# The large-$\mu$ limit of the multideterminant short-range correlation energy

**Conventions.** Hartree atomic units are used, and wave functions are real and normalised. $T$ is the kinetic energy of $N$ electrons. Their repulsion $W$ is split into $W_{\rm lr}+W_{\rm sr}$ by writing, for each pair,

$$\frac1r=\frac{\operatorname{erf}(\mu r)}{r}+\frac{\operatorname{erfc}(\mu r)}{r}.$$

Among the antisymmetric wave functions with a given density $n(\mathbf r)$, $\Psi$ minimises $\langle T+W\rangle$ and $\Psi^\mu$ minimises $\langle T+W_{\rm lr}\rangle$. Their difference is $\Delta=\Psi^\mu-\Psi$. The multideterminant short-range correlation energy is

$$E_{\rm c,md}^{{\rm sr},\mu}=\langle\Psi|T+W|\Psi\rangle-\langle\Psi^\mu|T+W|\Psi^\mu\rangle. \tag{1}$$

**Premises.**

- **P1.** $\Psi$ is the nondegenerate ground state, with energy $E$, of $H=T+W+V$, where $V$ is a local one-electron potential. $\Psi^\mu$ is the ground state, with energy $E^\mu$, of $T+W_{\rm lr}+V^\mu$. At $\mu=0$ it is the Kohn–Sham determinant.
- **P2.** At fixed nonzero electron separations, $\Delta$ and its gradient are of order $\mu^{-2}$, the order of the integrated short-range interaction $\int\operatorname{erfc}(\mu r)\,r^{-1}d^3r=\pi/\mu^2$. The differences $V^\mu-V$ and $E^\mu-E$ stay bounded as $\mu\to\infty$.
- **P3.** Where two electrons meet, $\Delta$ can be expanded for large $\mu$ at fixed $\mu r$, and the expansion can be integrated term by term.

## 1. At the definition: why there is no linear term

**Problem.** Write (1) as a quadratic form in $\Delta$. Find its sign and its value at $\mu=0$.

**Solution.** The two wave functions have the same density and hence the same $\langle V\rangle$. Adding $V$ inside both brackets of (1) therefore changes nothing, and (1) becomes $-\langle\Psi^\mu|H-E|\Psi^\mu\rangle$. Insert $\Psi^\mu=\Psi+\Delta$ and use $(H-E)\Psi=0$:

$$E_{\rm c,md}^{{\rm sr},\mu}=-\langle\Delta|H-E|\Delta\rangle\le0. \tag{2}$$

The sign follows because $E$ is the lowest eigenvalue of $H$. The terms linear in $\Delta$ have dropped out, so a change of order $\mu^{-2}$ in the wave function costs an energy of order $\mu^{-4}$. Anything larger must come from configurations in which two electrons are close.

At $\mu=0$, (1) compares $\Psi$ with the Kohn–Sham determinant, which is the definition of the Kohn–Sham correlation energy $E_{\rm c}$.

## 2. At the coalescence point: what replaces the cusp

**Problem.** Find the leading term of $\Delta$ when electrons 1 and 2 are within a distance of order $1/\mu$.

**Solution.** Subtracting the two Schrödinger equations of P1 gives

$$(H-E)\Delta=\left(W_{\rm sr}+V-V^\mu+E^\mu-E\right)\Psi^\mu .$$

Introduce $\mathbf r=\mathbf r_1-\mathbf r_2$ and $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$, a transformation with unit Jacobian. The kinetic energy of the pair is $-\nabla_r^2-\tfrac14\nabla_R^2$. The coefficient of $\nabla_r^2$ is one because the reduced mass is $1/2$.

Let $A$ be the value of $\Psi$ at $\mathbf r=0$, a function of $\mathbf R$, the spins and the other positions. With $\mathbf x=\mu\mathbf r$, the leading term on the left is $-\mu^2\nabla_x^2\Delta$, since the repulsion $\mu/x$ carries one power of $\mu$ less. The leading term on the right is $\mu A\operatorname{erfc}(x)/x$. Hence

$$\Delta\simeq\frac{A}{\mu}\,d(\mu r),\qquad -\nabla_x^2d=\frac{\operatorname{erfc}x}{x}. \tag{3}$$

The function $d$ must be finite at the origin. It must also vanish at infinity, because otherwise $\Delta$ would be of order $1/\mu$ or larger at fixed $r$, against P2. With these conditions the Poisson equation has a unique solution, which is spherical. Integrating $(xd)''=-\operatorname{erfc}x$ twice gives

$$d(x)=\frac{\operatorname{erf}x}{4x}-\frac x2\operatorname{erfc}x+\frac{e^{-x^2}}{2\sqrt\pi}. \tag{4}$$

At large $x$, $d\simeq1/(4x)$, so $\Delta\simeq A/(4\mu^2r)$ joins on to the order required by P2. At small $x$, $d=1/\sqrt\pi-x/2+O(x^2)$.

By Kato's cusp condition the spherical average of $\Psi$ begins as $A(1+r/2)$. The term $-x/2$ cancels this cusp. To first order in $1/\mu$, $\Psi^\mu$ starts with zero slope from the value $A[1+1/(\sqrt\pi\,\mu)]$.

## 3. At the exponent: why it is three

**Problem.** Insert (3) into (2) and find the contribution that decays most slowly.

**Solution.** Integrate the kinetic terms of (2) by parts, so that they become squared gradients. Surround each coalescence by a sphere $r<L$ of fixed small radius. Inside it, the relative motion contributes

$$\int_{r<L}|\nabla_r\Delta|^2d^3r\simeq\frac{A^2J}{\mu^3},\qquad J=\int|\nabla_xd|^2d^3x. \tag{5}$$

The gradient is of order one in a volume of order $\mu^{-3}$. The integral $J$ converges because $d'\simeq-1/(4x^2)$.

The other contributions follow from the tail $d\simeq1/(4x)$.

- The repulsion of the pair gives $4\pi A^2\mu^{-4}\int_0^{\mu L}x\,d(x)^2dx\simeq\tfrac\pi4A^2\mu^{-4}\ln(\mu L)$.
- The remaining terms of $H-E$ multiply $A$ or differentiate it. They carry the factor $4\pi\mu^{-5}\int_0^{\mu L}x^2d(x)^2dx\simeq\pi L/(4\mu^4)$.
- A cross term between two different pairs contains two separate integrals such as $\int_{r<L}|d'(\mu r)|\,d^3r\simeq\pi L/\mu^2$, and is of order $\mu^{-4}$.
- The region outside all the spheres contributes at order $\mu^{-4}$, by P2.

Multiplied by $\mu^3$, each of these tends to zero. The limit is therefore set by the relative kinetic energy (5).

## 4. At the square root of two: the integral $J$

**Problem.** Evaluate $J$ in closed form.

**Solution.** Use the Fourier convention $\tilde f(\mathbf k)=\int f(\mathbf x)e^{-i\mathbf k\cdot\mathbf x}d^3x$. One integration by parts gives the transform of the source in (3):

$$\frac{4\pi}{k}\int_0^\infty\operatorname{erfc}x\,\sin kx\,dx=\frac{4\pi}{k^2}\left(1-e^{-k^2/4}\right).$$

By (3), this equals $k^2\tilde d$. Parseval's theorem and the substitution $k=2t$ give

$$J=\int\frac{d^3k}{(2\pi)^3}\,k^2\tilde d^{\,2}=8\int_0^\infty\frac{(1-e^{-k^2/4})^2}{k^4}dk=\int_0^\infty\frac{(1-e^{-t^2})^2}{t^4}dt .$$

The last numerator has the derivative $4t(e^{-t^2}-e^{-2t^2})$. Two integrations by parts, both with vanishing boundary terms, leave Gaussian integrals:

$$J=\frac43\int_0^\infty\frac{e^{-t^2}-e^{-2t^2}}{t^2}dt=\frac43\int_0^\infty\left(4e^{-2t^2}-2e^{-t^2}\right)dt=\frac{4\sqrt\pi}{3}\left(\sqrt2-1\right). \tag{6}$$

Numerically $J$ = 0.9789. The $\sqrt2$ comes from the square of the Gaussian in the transformed interaction.

## 5. At the prefactor: which pair density is meant

**Problem.** Sum over all pairs and express the limit through the pair density

$$n_2(\mathbf r_1,\mathbf r_2)=N(N-1)\sum_{\rm spins}\int\Psi^2\,d^3r_3\cdots d^3r_N ,$$

which integrates to $N(N-1)$.

**Solution.** Summing $A^2$ over the spins and integrating it over $\mathbf R$ and the other electrons gives $\int n_2(\mathbf R,\mathbf R)\,d^3R$ divided by $N(N-1)$. By antisymmetry, all $N(N-1)/2$ pairs contribute equally. Equations (2) and (5) then give $-J/(2\mu^3)$ times the integral of the on-top pair density $n_2(\mathbf r,\mathbf r)$, where $\mathbf r$ now denotes the position of the pair. With (6), and under P1 to P3,

$$\boxed{E_{\rm c,md}^{{\rm sr},\mu}\simeq\frac{2\sqrt\pi\,(1-\sqrt2)}{3\mu^3}\int n_2(\mathbf r,\mathbf r)\,d^3r\qquad(\mu\to\infty).} \tag{7}$$

The constant $C=-J/2=2\sqrt\pi(1-\sqrt2)/3$ equals −0.4894. It is negative, as (2) requires. Three consequences follow.

- With a pair density normalised to $N(N-1)/2$, the prefactor is $2C$.
- For equal spins $A=0$, so such pairs contribute nothing at order $\mu^{-3}$.
- The pair density in (7) belongs to the fully interacting state $\Psi$. By Problem 2, the on-top value for $\Psi^\mu$ is larger by the factor $1+2/(\sqrt\pi\,\mu)$ to first order in $1/\mu$, so it gives the same limit.

## 6. At the factor one half: a check with plane waves

**Problem.** Recover (7) for the uniform electron gas at second order in the interaction, without using the solution (4).

**Solution.** Take closed shells in a periodic box of volume $\Omega$ with a neutralising background. The spin densities are $n_\uparrow$ and $n_\downarrow$. The density is uniform for every $\mu$, so $V^\mu$ is a constant. With the sum running over excited determinants, define

$$B(X,Y)=-\sum_{m\ne0}\frac{X_{0m}Y_{m0}}{E_m-E_0}.$$

The second-order part of the first bracket in (1) is $B(W,W)$. That of the second bracket is $B(W_{\rm lr},W_{\rm lr})+2B(W_{\rm lr},W_{\rm sr})$, because $\Psi^\mu$ is perturbed by $W_{\rm lr}$ and then used to average $W_{\rm sr}$ as well. Since $B$ is symmetric and bilinear, the difference is $B(W_{\rm sr},W_{\rm sr})$.

Let $\tilde w(q)=4\pi(1-e^{-q^2/4\mu^2})/q^2$ be the transform of the short-range interaction. In a large box, opposite spins contribute the energy per volume

$$-\int\frac{d^3q\,d^3k\,d^3k'}{(2\pi)^9}\,\frac{\tilde w(q)^2}{q^2+\mathbf q\cdot(\mathbf k-\mathbf k')},$$

with $\mathbf k$ and $\mathbf k'$ occupied and $\mathbf k+\mathbf q$ and $\mathbf k'-\mathbf q$ empty.

Transfers $q$ of the order of the Fermi wave number $k_F$ contribute at order $\mu^{-4}$, since $\tilde w\le\pi/\mu^2$. For $q$ of order $\mu\gg k_F$, the final states are empty and the denominator tends to $q^2$. The integral becomes

$$-n_\uparrow n_\downarrow\int\frac{d^3q}{(2\pi)^3}\frac{\tilde w(q)^2}{q^2}=-n_\uparrow n_\downarrow\frac{J}{\mu^3}.$$

For equal spins, exchange replaces one factor $\tilde w(q)$ by $\tilde w(q)-\tilde w(|\mathbf q+\mathbf k-\mathbf k'|)$, which cancels at leading order.

The on-top pair density of the unperturbed determinant is $n^2-n_\uparrow^2-n_\downarrow^2=2n_\uparrow n_\downarrow$. The energy per volume is thus $Cn_2/\mu^3$, in agreement with (7).

## 7. At the interpolation: what fixes $\beta$

**Problem.** Let $e_{\rm c}(\mathbf r)<0$ be a correlation energy per volume whose integral is $E_{\rm c}$, and let $n_2=n_2(\mathbf r,\mathbf r)>0$. Model (1) by the integral of

$$e_{\rm md}(\mathbf r,\mu)=\frac{e_{\rm c}}{1+\beta\mu^3}. \tag{8}$$

Choose $\beta(\mathbf r)$ so that both ends of the range of $\mu$ are reproduced.

**Solution.** At $\mu=0$, (8) integrates to $E_{\rm c}$ for any $\beta$, as Problem 1 requires. At large $\mu$ it tends to $e_{\rm c}/(\beta\mu^3)$. Equating this, point by point, with the integrand $Cn_2/\mu^3$ of (7) gives

$$\boxed{\beta=\frac{3\,e_{\rm c}}{2\sqrt\pi\,(1-\sqrt2)\,n_2}.} \tag{9}$$

Both $e_{\rm c}$ and $1-\sqrt2$ are negative, so $\beta>0$ and (8) has no pole for $\mu\ge0$. The quantity $\mu^3|e_{\rm md}|$ increases with $\mu$. By monotone convergence the limit can be taken under the integral, and (7) is recovered.

The ratio of (8) to its asymptote $Cn_2/\mu^3$ is $\beta\mu^3/(1+\beta\mu^3)$. The interpolation is therefore smaller in magnitude than both $e_{\rm c}$ and the asymptote. These two cross at $\mu_{1/2}=\beta^{-1/3}$, where (8) equals $e_{\rm c}/2$.

A correlation energy per electron, $\varepsilon_{\rm c}$, enters (9) through $e_{\rm c}=n\varepsilon_{\rm c}$.

## 8. At the basis set: which $\mu$ belongs to a cutoff

**Problem.** The uniform gas is described by the $M$ plane waves with wave numbers below $q_c\gg k_F$. Take the basis error to be the cost of removing the components $q>q_c$ from the cusp of each pair. Find the $\mu$ for which (7) supplies the missing energy.

**Solution.** A pair with a large relative wave vector $\mathbf q$ has the one-electron wave vectors $\pm\mathbf q$ to leading order, so the cutoff acts on $q$. Since $\nabla^2(r/2)=1/r$, the cusp term $Ar/2$ has the transform $-4\pi A/q^4$. The kinetic form (5), applied to the removed part, gives

$$\int_{q>q_c}\frac{d^3q}{(2\pi)^3}\,q^2\left(\frac{4\pi A}{q^4}\right)^2=\frac{8A^2}{3q_c^3}.$$

This equals $A^2J/\mu^3$ when

$$\mu=\left(\frac{3J}{8}\right)^{1/3}q_c, \tag{10}$$

that is, when $\mu/q_c$ = 0.716.

Write the on-top pair density as $n_2=g_0n^2$. The pair count of Problem 5 gives the missing energy per volume as $-4g_0n^2/(3q_c^3)$. With $M=\Omega q_c^3/(6\pi^2)$ and $N=n\Omega$, the missing energy per electron is

$$\delta\varepsilon=-\frac{2g_0}{9\pi^2}\,\frac NM. \tag{11}$$

The $\mu^{-3}$ law thus corresponds to a basis error inversely proportional to the number of plane waves.

## 9. At the numbers: the electron gas at $r_s=1$

**Problem.** Take the unpolarised gas at $r_s$ = 1, with (7) applied per unit volume. Assume the round model parameters $\varepsilon_{\rm c}$ = −0.06 hartree and $g_0$ = 0.27, so that the results are those of this model. Find $\beta$, tabulate the interpolation, and find the correction for a basis of 100 plane waves per electron.

**Solution.** The density $n=3/(4\pi r_s^3)$ is 0.239 bohr$^{-3}$, and $k_F=(3\pi^2n)^{1/3}$ is 1.92 bohr$^{-1}$. The two ingredients of (9) are

- $e_{\rm c}=n\varepsilon_{\rm c}$ = −0.0143 hartree bohr$^{-3}$,
- $n_2=g_0n^2$ = 0.0154 bohr$^{-6}$.

They give $\beta$ = 1.90 bohr$^3$. The interpolation falls to half of $e_{\rm c}$ at $\mu_{1/2}$ = 0.807 bohr$^{-1}$, which is 0.421 times $k_F$.

Per electron, the asymptote is $Cg_0n/\mu^3$, with $Cg_0n$ = −0.0315 hartree bohr$^3$.

| $\mu$ (bohr$^{-1}$) | $e_{\rm md}/n$ (hartree) | $Cg_0n/\mu^3$ (hartree) | ratio |
|---|---|---|---|
| 0.5 | −0.0485 | −0.252 | 0.192 |
| 1 | −0.0207 | −0.0315 | 0.655 |
| 2 | −0.00370 | −0.00394 | 0.938 |
| 4 | −4.89 × 10⁻⁴ | −4.93 × 10⁻⁴ | 0.992 |

In the first row $\mu<\mu_{1/2}$, and the asymptote exceeds the whole correlation energy in magnitude. The interpolation falls short of the asymptote by the fraction $1/(1+\beta\mu^3)$. This fraction drops below 0.01 for $\mu$ above 3.73 bohr$^{-1}$.

The interpolation bends from the plateau $|\varepsilon_{\rm c}|$ onto the $\mu^{-3}$ asymptote around $\mu_{1/2}$ = 0.807 bohr$^{-1}$, where these two limits cross, and stays below both. The figure shows the magnitudes of the energies per electron against $\mu$ on logarithmic axes, for $r_s$ = 1 with the assumed $\varepsilon_{\rm c}$ = −0.06 hartree and $g_0$ = 0.27.

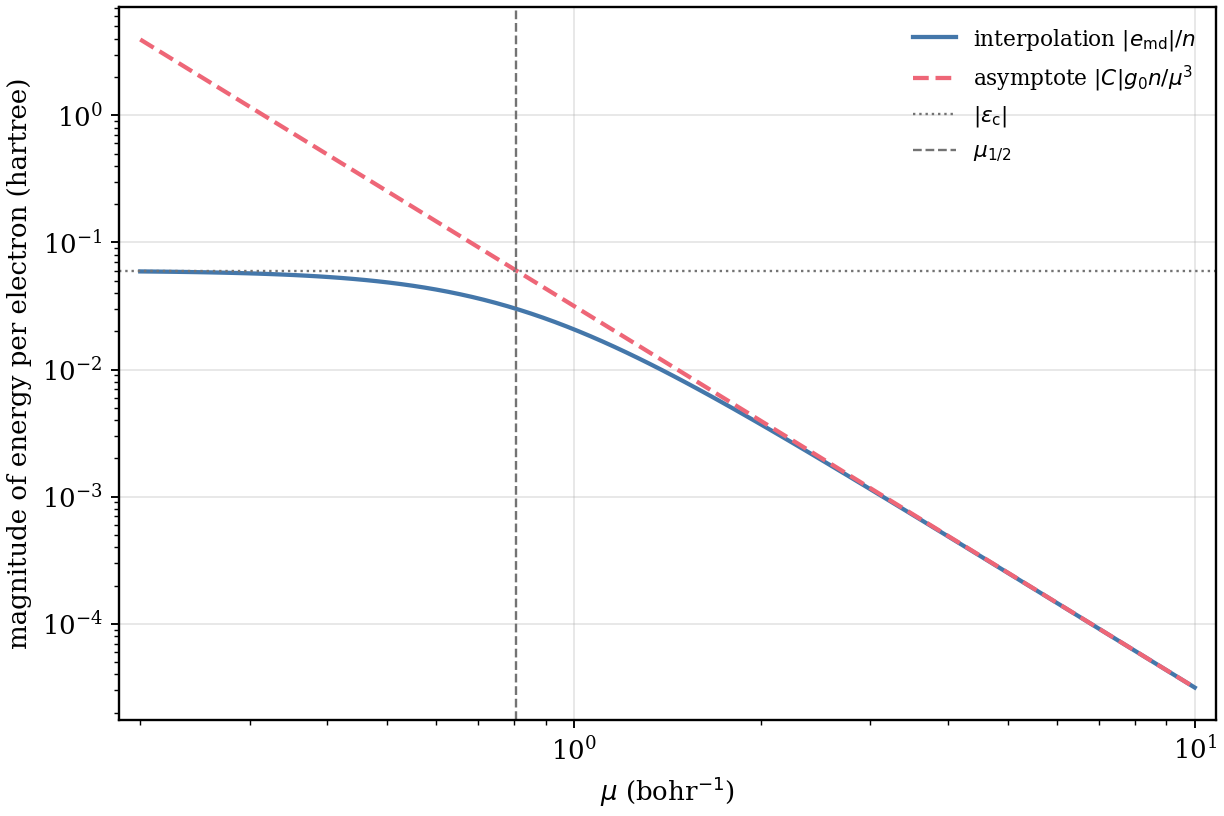

Inserting the determinant's value $g_0=1/2$ in place of the assumed one would give $\beta$ = 1.03 bohr$^3$ and would enlarge the asymptote by the factor 1.85.

For the plane-wave basis, $q_c=(6\pi^2nM/N)^{1/3}$ is 11.2 bohr$^{-1}$, or 5.85 times $k_F$. Equation (10) gives $\mu$ = 8.04 bohr$^{-1}$, which lies above the threshold just found. The limit (11) gives −6.079 × 10⁻⁵ hartree per electron, and the interpolation (8) with $\beta$ from (9) gives a correction of −6.073 × 10⁻⁵ hartree per electron.